Margin comments on the BenDaniel–Duke Kronig–Penney relation: an In0.53Ga0.47As/In0.52Al0.48As superlattice read backwards

[1] Beside "match the wave functions"
Wells have width w, electron mass m_w and potential 0; barriers have width b, mass m_b and potential V. The period is d = w + b. The masses do not depend on energy, the in-plane wavevector is zero, and 0 < E < V. The equation is

−(ħ²/2) (ψ′/m)′ + Uψ = Eψ.

Integrating it across an interface, with ψ continuous and U finite, shows that ψ′/m is continuous, so ψ′ jumps when m_w ≠ m_b. Define

k = √(2m_w E)/ħ, κ = √(2m_b(V − E))/ħ, ξ = κm_w/(km_b).

[2] Beside "the dispersion relation follows"
The column (ψ, ψ′/m) is carried across a well and a barrier by

M_w = [[cos kw, (m_w/k) sin kw], [−(k/m_w) sin kw, cos kw]]
M_b = [[cosh κb, (m_b/κ) sinh κb], [(κ/m_b) sinh κb, cosh κb]].

Both determinants are 1, so the eigenvalues of M_b M_w are exp(±iqd), and half its trace is cos qd:

cos qd = D(E) = cos kw cosh κb + ½(ξ − 1/ξ) sin kw sinh κb.

Real q requires |D| ≤ 1, which defines the minibands.

[3] Beside "the edges lie at D = ±1"
Half-angle formulas factorise both conditions. With c, s = cos, sin(kw/2) and C, S = cosh, sinh(κb/2),

D − 1 = 2(ξcS − sC)(sC + cS/ξ)
D + 1 = 2(ξcC − sS)(sS + cC/ξ).

For 0 < kw < π the second factors are positive. The edges therefore obey

D = 1: tan(kw/2) = ξ tanh(κb/2)
D = −1: tan(kw/2) = ξ coth(κb/2).

As E rises, the left sides rise and the right sides fall, so each equation has at most one root in this range. Since tanh < coth, the first gives the bottom E₁ of the lowest miniband (q = 0) and the second its top E₂ (q = π/d).

[4] Beside "given the layer parameters"
Now let the edges be given and the barrier unknown. The following data are made for this exercise. The widths w = 6 nm and b = 2 nm are taken as free of error. The edges, measured from the well's conduction-band edge, are E₁ = 81 meV and E₂ = 119 meV, rounded to whole meV, so each is off by at most ε = 0.5 meV. The well mass is assumed to be m_w = 0.043 mₑ, with mₑ the free-electron mass. At the upper edge kw = 2.20, which is below π, so comment 3 applies. Sought are V and m_b.

[5] Beside "solve numerically"
One unknown can be eliminated by hand. Write gᵢ = kᵢ tan(kᵢw/2), known from the data, and x = κ₁b/2, y = κ₂b/2. The lower edge gives

m_b = 2m_w x tanh x/(b g₁).

Because κ₁² − κ₂² = 2m_b(E₂ − E₁)/ħ²,

y² = x² − a x tanh x, a = m_w b(E₂ − E₁)/(ħ²g₁) = 0.111.

Dividing the upper edge condition by the lower one leaves

y coth y = r x tanh x, r = g₂/g₁ = 1.86.

[6] Beside "the root"
There is one root. Since a < 1, y is real, and y < x. Any root thus has r x tanh x < x coth x, so x < X with tanh X = 1/√r, or X = 0.936. From y coth y = 1 + 2Σ y²/(y² + n²π²), n = 1, 2, …, the left side grows with x² at a slope of at most 1/3. The right side grows at a slope of at least r tanh X/(2X) = 0.729, which is larger. The left side starts above the right at x = 0 and lies below it at X, so they cross once, at x = 0.922.

Then m_b = 0.0745 mₑ, and V = E₁ + 2ħ²x²/(m_b b²) = 515 meV.

[7] Beside "within experimental error"
Take logarithms of the edge conditions and differentiate. With μ = δm_b/m_b, s₁ = 1 + 2x/sinh 2x and s₂ = 1 − 2y/sinh 2y, to first order

Aᵢ δEᵢ = Bᵢ δV − Cᵢ μ,

Bᵢ = sᵢ/(V − Eᵢ), Cᵢ = 2 − sᵢ, Aᵢ = [1 + kᵢw/sin(kᵢw)]/Eᵢ + Bᵢ.

With Δ = B₁C₂ − B₂C₁, the solution is

δV = (C₂A₁ δE₁ − C₁A₂ δE₂)/Δ = 11.4 δE₁ − 2.31 δE₂
μ = (B₂A₁ δE₁ − B₁A₂ δE₂)/Δ.

All coefficients A, B, C and Δ are positive here, so reading errors of opposite sign add. The lower edge weighs more in V, the upper edge more in m_b. Setting |δEᵢ| = ε gives the first-order bounds

V = 515 ± 6.8 meV
m_b = (0.0745 ± 0.0010) mₑ.

These are parameters of the model, conditional on the assumed m_w and the stated widths.

The barrier height V that reproduces the upper edge rises much more steeply with m_b than the one that reproduces the lower edge. Both are plotted for the edges as read and for readings shifted by ±0.5 meV, with w = 6 nm, b = 2 nm and m_w = 0.043 mₑ held fixed. The two middle curves cross at the solution, and the outer four enclose the pairs (m_b, V) that agree with both rounded readings.

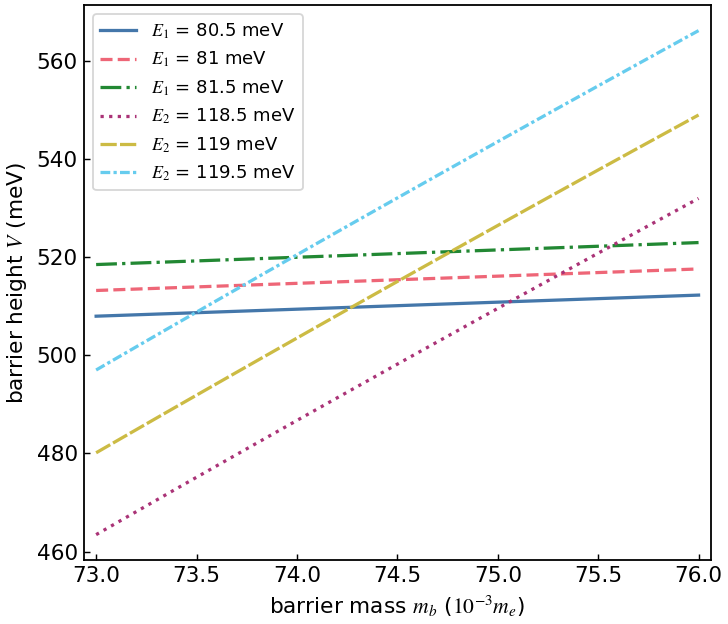

